\section{Growth time in the mean first-passage time to a cluster size}

\subsection{Premises and the double integral}

Let $n$ be the number of atoms in the largest crystalline cluster of a simulation box of volume $V$ that holds an undercooled nickel melt. Four premises fix the starting point. The size $n$ is treated as a continuous Markov coordinate. Its equilibrium density is proportional to $\exp[-W(n)/k_BT]$, so that $W$ belongs to the largest cluster in the box. Its diffusion coefficient in size space is the attachment frequency $k_+(n)$. A reflecting boundary lies at $a$, and each trajectory starts at $n_0\ge a$.

The mean time $\tau$ to reach $n$ for the first time, taken as a function of a starting size $m$, obeys the backward equation
\begin{equation}
e^{W(m)/k_BT}\,\frac{d}{dm}\left[k_+(m)\,e^{-W(m)/k_BT}\,\frac{d\tau}{dm}\right]=-1 ,
\label{eq:back}
\end{equation}
with $d\tau/dm=0$ at $m=a$ and $\tau=0$ at $m=n$. A first integration from $a$ gives $d\tau/dm$, and a second one from $n_0$ to $n$ gives
\begin{equation}
\tau(n)=\int_{n_0}^{n}dy\,\frac{e^{W(y)/k_BT}}{k_+(y)}\int_a^{y}dz\,e^{-W(z)/k_BT} .
\label{eq:mfpt}
\end{equation}

Let $W$ have its maximum $W^*$ at $n^*>n_0$. Two further premises hold from here on for sizes between $n_0$ and the largest size considered: the barrier is a parabola, and $k_+$ has the constant value $k^*$. Then
\begin{equation}
\frac{W(n)}{k_BT}=\frac{W^*}{k_BT}-c^2(n-n^*)^2,\qquad c=\sqrt{\pi}\,Z,\qquad Z=\sqrt{\frac{-W''(n^*)}{2\pi k_BT}} ,
\label{eq:parabola}
\end{equation}
where $Z$ is the Zeldovich factor. The scaled sizes are $u=c(n-n^*)$ and $u_0=c(n^*-n_0)>0$.

\subsection{Where the assumption enters}

The error-function law follows from \eqref{eq:mfpt} when the inner integral is frozen: its upper limit $y$ is replaced by $n^*$, and the integral becomes the constant
\begin{equation}
Q=\int_a^{n^*}dz\,e^{-W(z)/k_BT} .
\end{equation}
The outer integral is then Gaussian, and
\begin{equation}
\tau_{\rm fr}(n)=\frac{\tau_J}{2}\left[\mathrm{erf}(u)+\mathrm{erf}(u_0)\right],\qquad
\tau_J=\frac{\sqrt{\pi}\,Q}{c\,k^*}\,e^{W^*/k_BT} .
\label{eq:frozen}
\end{equation}
Setting $\mathrm{erf}(u_0)=1$ gives the familiar form
\begin{equation}
\tau(n)=\frac{\tau_J}{2}\left\{1+\mathrm{erf}\left[c(n-n^*)\right]\right\},\qquad J=\frac{1}{V\tau_J} .
\label{eq:erf}
\end{equation}
It rises to a plateau $\tau_J$, which is read as the mean waiting time for one nucleation event in $V$.

Freezing the inner integral neglects its dependence on the upper limit $y$. This is the assumption dropped below.

\subsection{The first correction}

The inner integral in \eqref{eq:mfpt} equals $Q$ plus the integral from $n^*$ to $y$. The second part adds to $\tau_{\rm fr}$ the term
\begin{equation}
\Delta\tau(n)=\int_{n_0}^{n}dy\,\frac{e^{W(y)/k_BT}}{k_+(y)}\int_{n^*}^{y}dz\,e^{-W(z)/k_BT} .
\label{eq:delta}
\end{equation}
The factors $e^{\pm W^*/k_BT}$ cancel. With the parabola \eqref{eq:parabola} and $v=c(y-n^*)$, the integrand becomes a Dawson function,
\begin{equation}
D(v)=e^{-v^2}\int_0^{v}e^{t^2}dt,\qquad G(u)=\int_0^{u}D(v)\,dv .
\end{equation}
Since $D$ is odd, $G$ is even, and the integral of $D$ from $-u_0$ to $u$ is $G(u)-G(u_0)$. Hence
\begin{equation}
\tau(n)=\frac{\tau_J}{2}\left[\mathrm{erf}(u)+\mathrm{erf}(u_0)\right]+t_g\left[G(u)-G(u_0)\right],\qquad t_g=\frac{1}{k^*c^2} .
\label{eq:full}
\end{equation}

The correction is negative for $n_0<n<2n^*-n_0$, because $G$ increases with $|u|$. It is zero at $n=2n^*-n_0$, the mirror image of the starting size, and positive beyond it. For large $v$, l'H\^opital's rule gives $D(v)\to 1/(2v)$, so the slope of the correction tends to
\begin{equation}
\frac{d\,\Delta\tau}{dn}\to\frac{1}{2k^*c^2(n-n^*)} .
\end{equation}
The denominator is the drift velocity $-k^*W'(n)/k_BT$ on the far side of the parabola. The correction therefore contains the deterministic growth time, and $\tau(n)$ has no flat plateau: it continues to rise logarithmically.

The weight of the correction relative to the waiting time is
\begin{equation}
\varepsilon=\frac{t_g}{\tau_J}=\frac{JV}{k^*c^2} .
\label{eq:eps}
\end{equation}
If $J$, $k^*$ and $c$ do not depend on $V$, then $\varepsilon$ is proportional to the volume of the box.

\subsection{Size in a model of the undercooled melt}

The model places the reflecting boundary at the starting size, $a=n_0$, so that the parabola covers the whole accessible range. Let $b=[W^*-W(n_0)]/k_BT$ be the barrier height seen from the start. Then $u_0=\sqrt{b}$ and $c=\sqrt{b}/(n^*-n_0)$. The integral $Q$ equals $e^{-W^*/k_BT}e^{b}D(\sqrt b)/c$, and \eqref{eq:frozen} becomes
\begin{equation}
\tau_J=\sqrt{\pi}\,t_g\,e^{b}D(\sqrt b),\qquad
\varepsilon=\frac{e^{-b}}{\sqrt{\pi}\,D(\sqrt b)} .
\label{eq:model}
\end{equation}
In this model $\varepsilon$ depends on the barrier height alone. Since $G$ grows logarithmically, $\varepsilon\,G(\sqrt b)$ vanishes for $b\to\infty$, which recovers \eqref{eq:erf} at any fixed $u$.

All parameters of the model are assumed, and the results belong to the model rather than to nickel. The assumed values are $n_0=10$, $n^*=60$, $k^*=10$ ps$^{-1}$ and $b=4$. They give $Z=0.0226$, a time $t_g=62.5$ ps and a waiting time $\tau_J=1.82$ ns, hence $\varepsilon=0.0343$.

At the critical size, \eqref{eq:full} reduces to
\begin{equation}
\frac{\tau(n^*)}{\tau_J}=\frac{\mathrm{erf}(\sqrt b)}{2}-\varepsilon\,G(\sqrt b) .
\label{eq:half}
\end{equation}
The value is 0.4704 instead of one half. Of the deficit, 2.73 percent of $\tau_J$ comes from the inner integral and 0.234 percent from setting $\mathrm{erf}(u_0)=1$. The dropped assumption thus accounts for the larger part.

At the larger size $n=160$ the sign is reversed. Equation \eqref{eq:full} gives $\tau(n)/\tau_J=1.011$, above the plateau value of one.

Table~\ref{tab:b} repeats the calculation for two higher assumed barriers, with $n_0$, $n^*$ and $k^*$ unchanged. Its last column is the shift $\delta n$ of the inflection point, derived in the next subsection.

The correction $\Delta\tau(n)/\tau_J$ is plotted against the cluster size for the three barrier heights, with $n_0=10$, $n^*=60$ and $k^*=10$ ps$^{-1}$ held fixed. Each curve has its minimum at the critical size, crosses zero at the mirror size $2n^*-n_0=110$ and continues to rise beyond it. The higher the barrier, the closer the curve stays to zero.

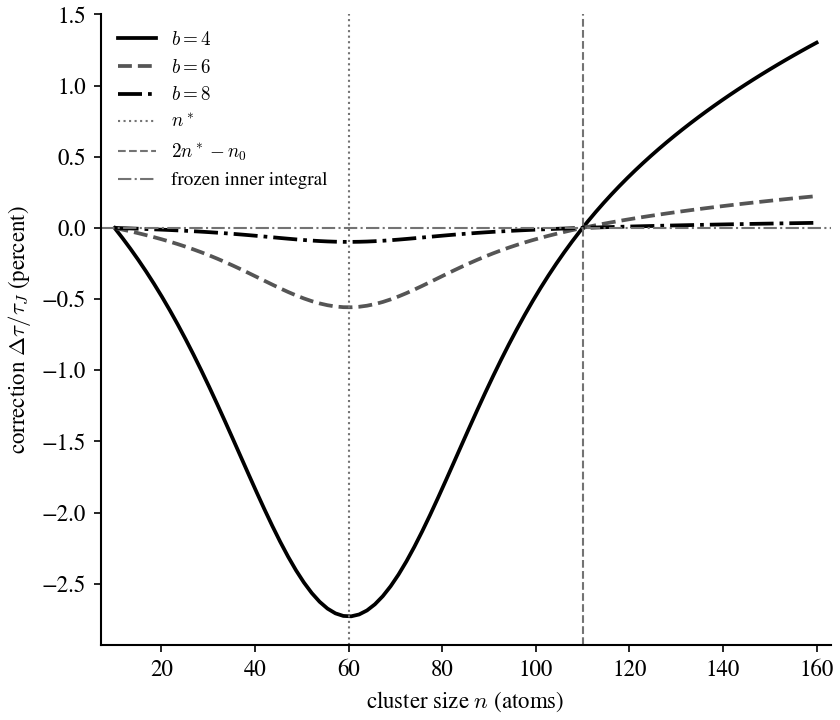

\begin{table}[h]
\caption{Correction in the model for three assumed barrier heights $b$.}
\label{tab:b}
\begin{tabular}{ccccc}
$b$ & $\tau_J$ (ns) & $\varepsilon$ (percent) & $\tau(n^*)/\tau_J$ & $\delta n$ (atoms)\\
\hline
4 & 1.82 & 3.43 & 0.4704 & 0.760\\
6 & 6.83 & 0.610 & 0.4942 & 0.110\\
8 & 31.6 & 0.0990 & 0.4990 & 0.0155
\end{tabular}
\end{table}

\subsection{Consequences for the rate and the critical size}

Suppose that $n^*$ is known and that the rate is estimated from the half-time as $J_{1/2}=1/[2\,\tau(n^*)\,V]$. By \eqref{eq:half},
\begin{equation}
\frac{J_{1/2}}{J}=\frac{1}{\mathrm{erf}(\sqrt b)-2\varepsilon\,G(\sqrt b)} .
\end{equation}
For $b=4$ the estimate is too large by 6.30 percent.

The parity of the two terms in \eqref{eq:full} removes this error. The error function is odd in $u$ and $G$ is even, so for $0\le x\le n^*-n_0$
\begin{equation}
\tau(n^*+x)-\tau(n^*-x)=\tau_J\,\mathrm{erf}(cx) .
\label{eq:odd}
\end{equation}
The growth term has dropped out. The even combination isolates it instead:
\begin{equation}
\tau(n^*+x)+\tau(n^*-x)-2\tau(n^*)=2t_g\,G(cx) .
\end{equation}
For $x=n^*-n_0$, equation \eqref{eq:odd} gives $\tau(2n^*-n_0)=\tau_J\,\mathrm{erf}(u_0)$, because $\tau(n_0)=0$. In the model with $b=4$ the mean time to the size $110$ is therefore 0.9953 of $\tau_J$.

The inflection point of $\tau(n)$ moves as well. In the frozen form it lies at $n^*$. Differentiation of \eqref{eq:full} gives
\begin{equation}
\frac{d\tau}{dn}=\frac{c\,\tau_J}{\sqrt\pi}\,e^{-u^2}+\frac{D(u)}{k^*c} .
\end{equation}
The derivative of the right-hand side with respect to $u$, to first order in $u$, is $-2u\,c\tau_J/\sqrt\pi+1/(k^*c)$. Its zero gives, to first order in $\varepsilon$,
\begin{equation}
\delta n=\frac{\sqrt{\pi}\,\varepsilon}{2c} .
\label{eq:shift}
\end{equation}
A critical size read from the inflection point is too large by this amount. For $b=4$ the shift is 0.760 atoms, less than one atom.

\subsection{Consequences for the reconstructed barrier}

The reconstruction of $W(n)$ needs neither the parabola, nor a constant $k_+$, nor a frozen inner integral. Define
\begin{equation}
B(n)=e^{W(n)/k_BT}\int_a^{n}dz\,e^{-W(z)/k_BT} .
\end{equation}
Then \eqref{eq:mfpt} gives $d\tau/dn=B/k_+$, and differentiation of $B$ gives $B'=1+W'B/k_BT$.

Let each trajectory that arrives at a size $n_s$ be returned to $n_0$. The steady distribution $P(n)$, normalised to one, vanishes at $n_s$ and carries the flux $1/\tau(n_s)$ between $n_0$ and $n_s$:
\begin{equation}
\frac{1}{\tau(n_s)}=-k_+\left(P'+\frac{W'}{k_BT}P\right) .
\end{equation}
Inserting $k_+=B/\tau'$ and $W'B/k_BT=B'-1$ turns this into $\tau'/\tau(n_s)=P-(BP)'$. Integration from $n$ to $n_s$ yields
\begin{equation}
B(n)=\frac{1}{P(n)}\left[\frac{\tau(n_s)-\tau(n)}{\tau(n_s)}-\int_n^{n_s}P(y)\,dy\right] .
\label{eq:B}
\end{equation}
Both $\tau$ and $P$ can be sampled from the trajectories, so $B$ is known without prior knowledge of $W$. Dividing $B'=1+W'B/k_BT$ by $B$ and integrating from a reference size $n_1$ gives
\begin{equation}
\frac{W(n)-W(n_1)}{k_BT}=\ln\frac{B(n)}{B(n_1)}-\int_{n_1}^{n}\frac{dy}{B(y)} .
\label{eq:W}
\end{equation}

The last integral is the logarithm of the ratio of the inner integrals at $n$ and $n_1$. Freezing the inner integral would delete it. In the parabolic model with $n_1=n^*$ and $n=2n^*-n_0$, symmetry makes the inner integral at $n$ twice that at $n^*$. The barrier profile would then come out too high at $n$ by $k_BT\ln 2$, whatever the height $b$. The correction to $\tau(n^*)/\tau_J$ fades as the barrier grows, whereas this correction to $W$ does not.